Appendix. Logarithmic outgassing of chlorine from etched metal sidewalls

Premises and conventions

Chlorine left on an etched sidewall occupies sites of activation energy E, with E counted positive. The number of sites per sidewall area with energies between E and E + dE is g dE for E₁ < E < E₂ and zero elsewhere, with g constant. Each site holds one chlorine atom at time t = 0. Release is first order: an occupied site empties with probability ν exp(−E/kT) per unit time, where k is the Boltzmann constant, T the absolute temperature and ν a prefactor common to all sites. Released chlorine is not recaptured, and atoms do not move from site to site. The temperature is constant from t = 0 on unless a problem states otherwise. N(t) is the number of chlorine atoms left per sidewall area, ln is the natural logarithm, and γ = 0.5772 is Euler's constant.

Problem 1. The emptying front

(a) Find the probability θ(E, t) that a site of energy E is still occupied at time t. (b) At which energy does θ equal a given fraction f? (c) How wide is the energy range in which θ rises from 1/10 to 9/10?

Solution

(a) First-order release means ∂θ/∂t = −ν exp(−E/kT) θ with θ(E, 0) = 1. The rate coefficient does not depend on time, so

θ(E, t) = exp[−νt exp(−E/kT)].   (1)

Introduce the scaled energy

y = E/kT − ln(νt).   (2)

Then νt exp(−E/kT) = exp(−y), and (1) becomes

θ = exp(−exp(−y)).   (3)

Time enters through the shift ln(νt) alone. The occupancy is therefore a step of fixed shape on the energy axis, which moves to higher energy as ln t grows. Sites far below the step are empty, and sites far above it are full.

(b) Setting θ = f in (3) gives exp(−y) = ln(1/f), hence y = −ln[ln(1/f)] and

E_f = kT {ln(νt) − ln[ln(1/f)]}.   (4)

For f = 1/e the second term vanishes, so the energy kT ln(νt) marks the sites whose occupancy has dropped to 1/e.

(c) Subtracting (4) for f = 1/10 from (4) for f = 9/10 gives

ΔE = kT ln[ln 10 / ln(10/9)] = 3.08 kT.

This width does not depend on t or ν.

Problem 2. Summing over the band

(a) Express N(t) through the function

J(x) = ∫ from x to ∞ of exp(−s)/s ds,   x > 0.   (5)

(b) Check the result at t → 0 and at t → ∞.

Solution

(a) The sites contribute independently, so N(t) is the integral of g θ(E, t) over E from E₁ to E₂. Substitute s = νt exp(−E/kT). Then ds = −s dE/kT, or dE = −kT ds/s. The limits become

u₁ = νt exp(−E₁/kT) and u₂ = νt exp(−E₂/kT),   (6)

with u₁ > u₂ because E₁ < E₂. The minus sign is absorbed by exchanging the limits:

N(t) = g kT ∫ from u₂ to u₁ of exp(−s)/s ds = g kT [J(u₂) − J(u₁)].   (7)

No approximation has been made beyond the premises.

(b) For t → 0 both limits in (7) tend to zero, while their ratio stays u₁/u₂ = exp[(E₂ − E₁)/kT]. The factor exp(−s) tends to 1 throughout the interval, and the integral tends to ln(u₁/u₂) = (E₂ − E₁)/kT. Hence N(0) = g(E₂ − E₁), which is the number of sites in the band. For t → ∞ both u₁ and u₂ grow without bound, both J terms vanish, and N → 0.

Problem 3. The logarithmic law

(a) Show that J(x) = −γ − ln x + R(x) with 0 < R(x) < x. (b) Deduce N(t) for a front that lies well inside the band. (c) Bound the error.

Solution

(a) Integrate (5) by parts, with 1/s as the derivative of ln s:

J(x) = −exp(−x) ln x + ∫ from x to ∞ of exp(−s) ln s ds.

Add ln x to both sides. The first two terms combine to [1 − exp(−x)] ln x, which tends to zero for x → 0 because 1 − exp(−x) < x and x ln x → 0. The remaining integral tends to

∫ from 0 to ∞ of exp(−s) ln s ds = Γ′(1) = −γ,

where Γ is the gamma function. Thus J(x) + ln x → −γ as x → 0. The derivative of J(x) + ln x is [1 − exp(−x)]/x. Integration from 0 gives

J(x) = −γ − ln x + R(x),   R(x) = ∫ from 0 to x of [1 − exp(−s)]/s ds.   (8)

For s > 0 the integrand lies between 0 and 1, so 0 < R(x) < x.

(b) "Well inside the band" means that E₂ lies several kT above kT ln(νt) and E₁ several kT below it. By (6) this is the condition u₂ ≪ 1 ≪ u₁. Then R(u₂) and J(u₁) are dropped from (7), and −ln u₂ = E₂/kT − ln(νt) yields

N(t) = g {E₂ − kT [ln(νt) + γ]}.   (9)

(c) The difference between (7) and (9) is g kT [R(u₂) − J(u₁)]. In J(u₁) the factor 1/s is at most 1/u₁, so J(u₁) < exp(−u₁)/u₁. With the bound on R,

−g kT exp(−u₁)/u₁ < N − N(9) < g kT u₂,   (10)

where N(9) stands for the right-hand side of (9).

The lower band edge E₁ does not appear in (9). Sites far below the front are empty whatever their number, so additional weakly bound chlorine changes the initial load and leaves the residue unchanged.

Problem 4. What Euler's constant means

Define the front energy

E*(t) = kT [ln(νt) + γ],   (11)

so that (9) reads N = g(E₂ − E*). Take the front well inside the band. (a) Show that E* is the mean activation energy of the atoms that leave at time t, and find the standard deviation. (b) Show that a sharp cut at E* leaves the right number of atoms although the true front is smooth.

Solution

(a) By (2), y falls by d ln t when ln t rises by d ln t at fixed E. The fraction of sites of energy E that empties per unit of ln t is therefore

−∂θ/∂ ln t = ∂θ/∂y = p(y),   p(y) = exp[−y − exp(−y)].   (12)

The density of sites is uniform, so p(y) is the distribution of the scaled energies of the departing atoms. It is normalised, since θ rises from 0 to 1 as y runs from −∞ to ∞. With s = exp(−y) its moments become integrals over exp(−s):

⟨y⟩ = −∫ from 0 to ∞ of exp(−s) ln s ds = γ,
⟨y²⟩ = ∫ from 0 to ∞ of exp(−s) (ln s)² ds = Γ″(1) = γ² + π²/6.

The mean of E = kT [ln(νt) + y] is thus E*, and the standard deviation is

σ_E = π kT/√6 = 1.283 kT.   (13)

(b) A sharp cut at y = γ counts no atoms below γ and full occupancy above it. It misses the area below the tail, A₋ = ∫ from −∞ to γ of θ dy, and adds the area A₊ = ∫ from γ to ∞ of (1 − θ) dy. Integration by parts turns the difference into the mean of p:

A₊ − A₋ = ∫ from −∞ to ∞ of (y − γ) p(y) dy = ⟨y⟩ − γ = 0.

The boundary terms vanish because (y − γ)θ → 0 for y → −∞ and (y − γ)(1 − θ) → 0 for y → ∞. The atoms that survive below E* are as many as the vacancies above it. Each area equals 0.492 in units of kT.

Problem 5. Outgassing rate and loss per decade

(a) Find the outgassing rate Φ = −dN/dt from (7) and its form for a front well inside the band. (b) How many atoms leave between t and 10t? (c) Two residue readings N_a and N_b are taken after total bake times t_a and t_b at one temperature. What do they determine without knowledge of ν?

Solution

(a) From (5), dJ/dx = −exp(−x)/x. By (6), du/dt = u/t for both limits, so dJ(u)/dt = −exp(−u)/t. Equation (7) then gives

Φ(t) = (g kT/t) [exp(−u₂) − exp(−u₁)].   (14)

For u₂ ≪ 1 ≪ u₁ the bracket tends to 1, and

Φ(t) = g kT/t.   (15)

A single site class would decay exponentially. The band gives a 1/t law because the front meets equally many fresh sites in each interval of ln t.

(b) Equation (9) at two times t and t′ gives

N(t) − N(t′) = g kT ln(t′/t).   (16)

For t′ = 10t the loss is

ΔN₁₀ = g kT ln 10 = 2.303 g kT.   (17)

The same number leaves in each decade during which the front stays well inside the band, although each decade lasts ten times as long as the one before.

(c) Equation (16) yields the site density

g = (N_a − N_b) / [kT ln(t_b/t_a)].   (18)

It also predicts the residue at a later time, N(t) = N_b − g kT ln(t/t_b), while the front stays well inside the band. Neither expression contains ν. The upper band edge does need it: (9) gives E₂ = N_b/g + kT [ln(νt_b) + γ]. If ν is taken ten times too large, E₂ comes out too high by kT ln 10, and the predicted residue stays the same.

Problem 6. Exchanging time against temperature

(a) A bake is split into several intervals at the same temperature, and no site is refilled between them. Which time enters (9)? (b) A bake of duration t at temperature T is replaced by one at T′. Which duration t′ gives the same residue? (c) By how much must T rise, at fixed t, to remove as many additional atoms as a tenfold longer bake?

Solution

(a) For a variable temperature the rate equation of Problem 1 integrates to

θ = exp{−ν ∫ from 0 to t of exp[−E/kT(τ)] dτ}.   (19)

Intervals at equal temperature contribute equal integrands, so their durations add. Release during heating and cooling is set aside here by taking the temperature changes as sudden and the temperature between the intervals as too low for release. Then the total time at temperature enters (9). Splitting a bake gives no gain over an uninterrupted one.

(b) By (9) and (11), equal residue requires equal front energy. Solving (11) for time gives

t = (1/ν) exp(E*/kT − γ).   (20)

Dividing this expression for T′ by that for T yields

t′/t = exp[(E*/k)(1/T′ − 1/T)].   (21)

The front must lie well inside the band at both temperatures. The exponent contains the front energy reached by the bake, so the exchange rate between time and temperature grows as the front advances.

(c) At fixed t, E* is proportional to T. A rise ΔT moves the front by k ΔT [ln(νt) + γ], and a tenfold time moves it by kT ln 10. Equating the two gives

ΔT₁₀ = T ln 10 / [ln(νt) + γ].   (22)

Problem 7. CoFeB pillar sidewalls under a bake ceiling

An etched magnetic pillar carries chlorine on the sidewall of its CoFeB layer. The bake may not exceed 200 °C, that is T = 473.15 K. Model the pillar as a cylinder of diameter 50 nm with a CoFeB layer of height 2 nm. The assumed model parameters are ν = 10¹³ s⁻¹, E₁ = 1.0 eV, E₂ = 2.0 eV and g = 4 nm⁻² eV⁻¹. All results below belong to this model.

(a) Does (9) hold for bakes from 60 s to 6000 s at the ceiling? (b) Find the residue after 60, 600 and 6000 s. (c) Find the loss per decade and the outgassing rate of one pillar after 600 s. (d) How long must the bake last to leave a quarter of the initial load? (e) At which temperature would 600 s suffice for this? (f) What does a bake 20 K below the ceiling cost in time?

Solution

(a) The thermal energy is kT = 0.0408 eV. The smallest u₁ belongs to the shortest bake and the largest u₂ to the longest one. Equation (6) gives

u₁(60 s) = 1.34 × 10⁴,   u₂(6000 s) = 2.99 × 10⁻⁵.

Hence u₂ ≪ 1 ≪ u₁ throughout the interval. In (10) the lower bound is the smaller one in magnitude, so the error of (9) stays below g kT u₂ = 4.9 × 10⁻⁶ nm⁻².

(b) The initial load is N(0) = g(E₂ − E₁) = 4 nm⁻². The sidewall area π × diameter × height is 314 nm², which carries 1257 atoms at the start. Equations (11) and (9) give:

After 60 s: E* = 1.411 eV, N = 2.36 nm⁻², 740 atoms per pillar, 58.9 % of the initial load.
After 600 s: E* = 1.505 eV, N = 1.98 nm⁻², 622 atoms per pillar, 49.5 % of the initial load.
After 6000 s: E* = 1.599 eV, N = 1.61 nm⁻², 504 atoms per pillar, 40.1 % of the initial load.

The atom numbers are averages over many equal pillars.

The full sum (7) and the logarithmic law (9) are compared as functions of the total bake time at 200 °C, with ν = 10¹³ s⁻¹, E₁ = 1.0 eV, E₂ = 2.0 eV and g = 4 nm⁻² eV⁻¹ held fixed. The two curves coincide between the marked bake times of 60 s and 6000 s. They separate where the front meets a band edge: (7) levels off at the initial load for short times and at zero for long ones, whereas (9) continues as a straight line beyond both values.

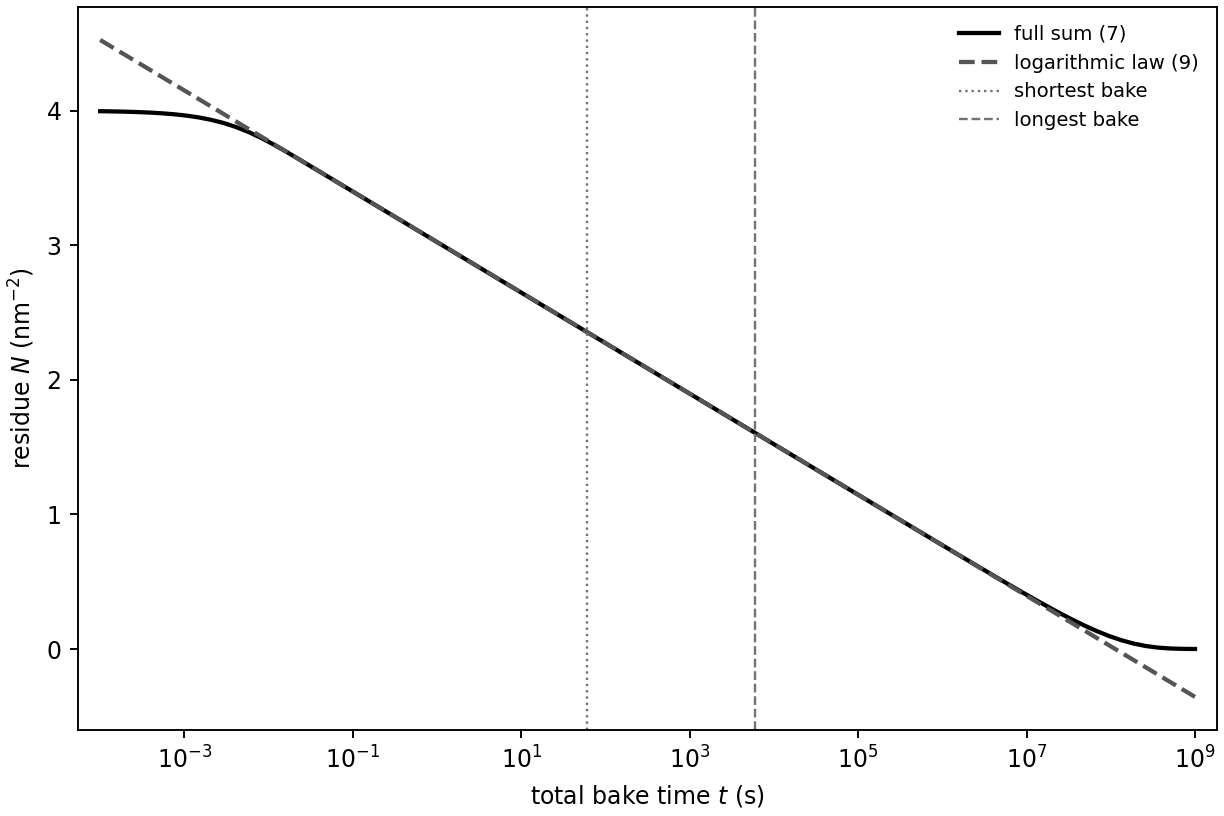

(c) By (17) each decade of bake time removes

ΔN₁₀ = 0.376 nm⁻²,

or 118 atoms per pillar. This is 9.39 % of the initial load. The first 60 s remove more than the following two decades together. After 600 s equation (15), multiplied by the sidewall area, gives 0.0854 atoms per second and pillar, or one atom in 11.7 s on average. The departing atoms come from sites around E* with the standard deviation (13), here 0.0523 eV.

(d) A quarter of the load remains when E₂ − E* = (E₂ − E₁)/4, so the front must reach E* = 1.75 eV. Equation (20) gives

t = 2.45 × 10⁵ s = 2.84 days.

At this time u₂ = 0.0012. The bound g kT u₂ amounts to 0.020 % of the remaining quarter, so (9) still applies.

(e) Solving (11) for temperature at t = 600 s gives

T = E*/{k [ln(νt) + γ]} = 550 K,

which is 277 °C and lies above the ceiling. The short bake that would reach the target is therefore excluded. By (22), relative to a bake of 600 s at the ceiling, a temperature higher by 29.5 K would do the work of a tenfold bake time.

(f) A bake at 180 °C must bring the front to the energy reached after 600 s at the ceiling. Equation (21) gives the factor 5.10, so the bake lasts 3060 s instead of 600 s.

Under the temperature ceiling, time enters the residue through its logarithm. The model pillar keeps chlorine in the sites between E* and E₂, and each further tenfold bake time moves E* by the same 0.0939 eV while the front stays well inside the band. To lower this residue at fixed time and temperature, the sites above E* must become fewer: by (9), halving g halves N, whereas removing chlorine from sites far below E* before the bake leaves N unchanged.